Local natural orbitals and the orbital partition of the MP2 energy in a ten-bond model

Problem

I take a closed-shell model of the process gas trisilane, H₃Si–SiH₂–SiH₃. It has ten doubly occupied localised bond orbitals I (two Si–Si, eight Si–H) and ten virtual orbitals a, b, all real and orthonormal. I call two bonds neighbours if they share a silicon atom. An Si–Si bond then has z = 6 neighbours in two groups of three, and an Si–H bond has z = 3 neighbours in one group.

All parameters are assumed, so the results are the model's. The Fock matrix is diagonal, with ε_o = −12 eV for every occupied orbital and ε_v = 3 eV for every virtual one. The two-electron integrals, in charge-density notation, are

(Ia|Jb) = V_IJ (u_I)_a (u_J)_b,

where u_I is a unit vector in the virtual space. The diagonal element V_II = k is 3 eV for Si–Si and 4 eV for Si–H. For neighbours, V_IJ = v = 1 eV and u_I·u_J = s = 0.2. Both vanish for other pairs of distinct bonds. The smallest eigenvalue of the matrix u_I·u_J is 0.642, which is positive, so ten such vectors exist.

(a) Split the second-order Møller–Plesset (MP2) correlation energy into orbital contributions whose sum is independent of the localisation.

(b) Give each orbital a positive semidefinite share of the virtual density. Its eigenvectors are the local natural orbitals (LNOs). Show that keeping those with occupation n > τ loses no energy at τ = 0.

(c) Find the orbital energy contributions and LNO occupations of the model.

(d) Find the correlation energy retained at τ = 0.01, 0.002 and 0.

Solution

(a) Partition of the energy

For canonical occupied orbitals i, j I define matrices in the virtual indices:

K^ij_ab = (ia|jb),
T^ij_ab = (ia|jb)/(ε_i + ε_j − ε_a − ε_b),
L^ij = 2T^ij − (T^ij)ᵀ.

Exchanging the two electrons gives T^ji = (T^ij)ᵀ, and likewise for K and L. With ⟨X, Y⟩ = Σ_ab X_ab Y_ab, the closed-shell MP2 energy is E = Σ_ij ⟨K^ij, L^ij⟩.

For real orbitals a unitary localisation is an orthogonal matrix U. I transform the first occupied index, T^Ij = Σ_i U_iI T^ij, do the same to K and L, and define

δE_I = Σ_j ⟨K^Ij, L^Ij⟩ = Σ_jab (Ia|jb)(2T^Ij_ab − T^Ij_ba). (1)

Since Σ_I U_iI U_mI = δ_im,

Σ_I δE_I = Σ_imj δ_im ⟨K^ij, L^mj⟩ = E

for any U. The same orthogonality lets me replace the sum over j by a sum over localised J in (1), and in (2) and (4) below.

(b) Partition of the density

The spin-summed, unrelaxed MP2 virtual density is

D = 2 Σ_ij L^ij (T^ij)ᵀ.

Exchanging i and j turns L Tᵀ into Lᵀ T, so I can write half of D in each form. The share of orbital I is then

D^(I) = Σ_j [L^Ij (T^Ij)ᵀ + (L^Ij)ᵀ T^Ij], (2)

and the orthogonality of U gives Σ_I D^(I) = D.

To find its sign I split each T^Ij into a symmetric part S and an antisymmetric part A. Then L = S + 3·A, and each term of (2) is

(S + 3·A)(S − A) + (S − 3·A)(S + A) = 2·S² − 6·A² = 2·SᵀS + 6·AᵀA.

For any real vector x it follows that

xᵀD^(I)x = Σ_j (2|S^Ij x|² + 6|A^Ij x|²) ≥ 0. (3)

Let P project on the LNOs of I with n > τ. I define the truncated contribution by projecting both virtual indices of the amplitudes:

δE_I(τ) = Σ_j ⟨K^Ij, P L^Ij P⟩. (4)

At τ = 0 each discarded vector has n = 0. By (3) it is annihilated by every S^Ij and A^Ij, hence by T^Ij and its transpose. Thus P L^Ij P = L^Ij and δE_I(0) = δE_I: the truncation at zero threshold is exact.

(c) Energies and occupations of the model

Every denominator equals −Δ, with Δ = 2(ε_v − ε_o) = 30 eV, so

T^IJ = −(V_IJ/Δ) u_I u_Jᵀ.

Each J contributes −(V_IJ²/Δ)[2 − (u_I·u_J)²] to (1), and therefore

δE_I = −W/Δ, with W = k² + z(2 − s²)v². (5)

Si–Si: W = 20.76 eV², δE_I = −0.6920 eV.
Si–H: W = 21.88 eV², δE_I = −0.7293 eV.

Two bonds of the first kind and eight of the second give E = −7.219 eV.

For the density I write u = u_I and, for each neighbour, u_J = s u + r_J with r_J perpendicular to u. In (2) the term J = I gives 2(k/Δ)² uuᵀ, and each neighbour gives

(v/Δ)² [2uuᵀ + 2u_J u_Jᵀ − s(u u_Jᵀ + u_J uᵀ)].

With R = Σ_J r_J, summed over the neighbours, these add up to

D^(I) = (2/Δ²)[(k² + zv²)uuᵀ + (sv²/2)(uRᵀ + Ruᵀ) + v² Σ_J r_J r_Jᵀ]. (6)

The nonzero eigenvalues λ of Σ_J r_J r_Jᵀ are those of the matrix r_J·r_M. Its entries are 1 − s² on the diagonal, s − s² within a group and −s² between groups. The eigenvectors are combinations of the r_J of three kinds:

• Equal coefficients give λ = μ = 1 + 2s − zs², with unit vector g = R/√(zμ).
• Opposite coefficients on the two groups, for z = 6, give λ = 1 + 2s.
• Coefficients that sum to zero within each group give λ = 1 − s, with multiplicity 2z/3.

The last two kinds are perpendicular to u and R, so they are LNOs with n = 2v²λ/Δ²:

n_a = 2v²(1 + 2s)/Δ² = 0.00311,
n_e = 2v²(1 − s)/Δ² = 0.00178.

In the plane of u and g, (6) is 2/Δ² times a 2 × 2 matrix with diagonal elements α = k² + zv² and γ = μv² and off-diagonal element β = (sv²/2)√(zμ). Its occupations are

n± = [α + γ ± √((α − γ)² + 4β²)]/Δ².

The LNO belonging to n₊ is f = u cos θ + g sin θ, with tan 2θ = 2β/(α − γ).

Quantity | Si–Si | Si–H
μ | 1.16 | 1.28
α (eV²) | 15 | 19
β (eV²) | 0.264 | 0.196
γ (eV²) | 1.16 | 1.28
n₊ | 0.0333 | 0.0422
n₋ | 0.00257 | 0.00284
θ (rad) | 0.0191 | 0.0111

The remaining 9 − z occupations are zero. As a check, (1) and (2) with K = −ΔT require tr D^(I) = −2δE_I/Δ. The occupations of all ten bonds add up to 0.4812 electrons, and −2E/Δ = 0.4812.

The first term of (2) alone need not be positive semidefinite. Twice this term also sums over I to D, but in the model it is

2 Σ_J L^IJ (T^IJ)ᵀ = (2/Δ²)(W uuᵀ − 2β g uᵀ).

This matrix is not symmetric. Its symmetric part has the negative eigenvalue [W − √(W² + 4β²)]/Δ², which is −7.45 × 10⁻⁶ for Si–Si.

(d) Truncated energies

With the model amplitudes, (4) becomes

δE_I(τ) = −Σ_J (V_IJ²/Δ)[2(uᵀPu)(u_JᵀPu_J) − (uᵀPu_J)²], (7)

where the sum includes J = I.

At τ = 0.01, n₊ is the one occupation above the threshold for either kind of bond, so P = ffᵀ. For a neighbour r_J·g = √(μ/z), and (7) gives

δE_I(τ) = −(cos²θ/Δ)[k² cos²θ + zv²(s cos θ + √(μ/z) sin θ)²].

At τ = 0.002, the LNOs with n₊, n₋ and n_a are kept and those with n_e are dropped. Now Pu = u, so uᵀPu and uᵀPu_J keep their untruncated values. Each dropped LNO lowers Σ_J u_JᵀPu_J by its λ and raises the energy by 2v²λ/Δ = nΔ. Hence

δE_I(τ) = δE_I + (2z/3) n_e Δ, with n_e Δ = 0.0533 eV.

At τ = 0, the z + 1 LNOs of nonzero occupation are kept and (5) applies. The totals below again count two Si–Si and eight Si–H bonds.

τ | LNOs kept (Si–Si, Si–H) | Si–Si (eV) | Si–H (eV) | Total (eV) | Share of E
0.01 | 1, 1 | -0.308 | -0.537 | -4.917 | 68.1 %
0.002 | 3, 2 | -0.479 | -0.623 | -5.939 | 82.3 %
0 | 7, 4 | -0.692 | -0.729 | -7.219 | 100.0 %

I therefore recover the model's full MP2 correlation energy, −7.219 eV, with seven of the ten virtual dimensions for each Si–Si bond and four for each Si–H bond.

The share of the correlation energy retained, from (7) with the model's parameters fixed, is plotted against τ for each kind of bond and for all ten together, with the thresholds 0.002 and 0.01 marked. It is complete for τ below n_e = 0.00178 and falls by a step each time τ passes an LNO occupation. On the wide plateau where each bond keeps a single LNO, an Si–H bond retains 73.7 % of its contribution, but an Si–Si bond only 44.6 %.

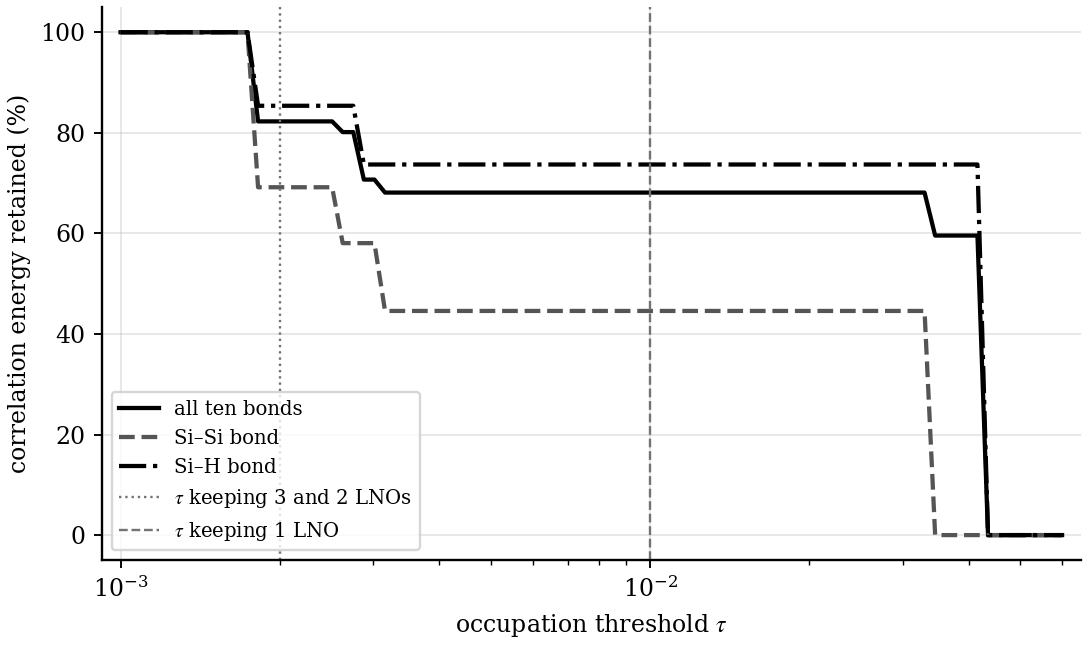

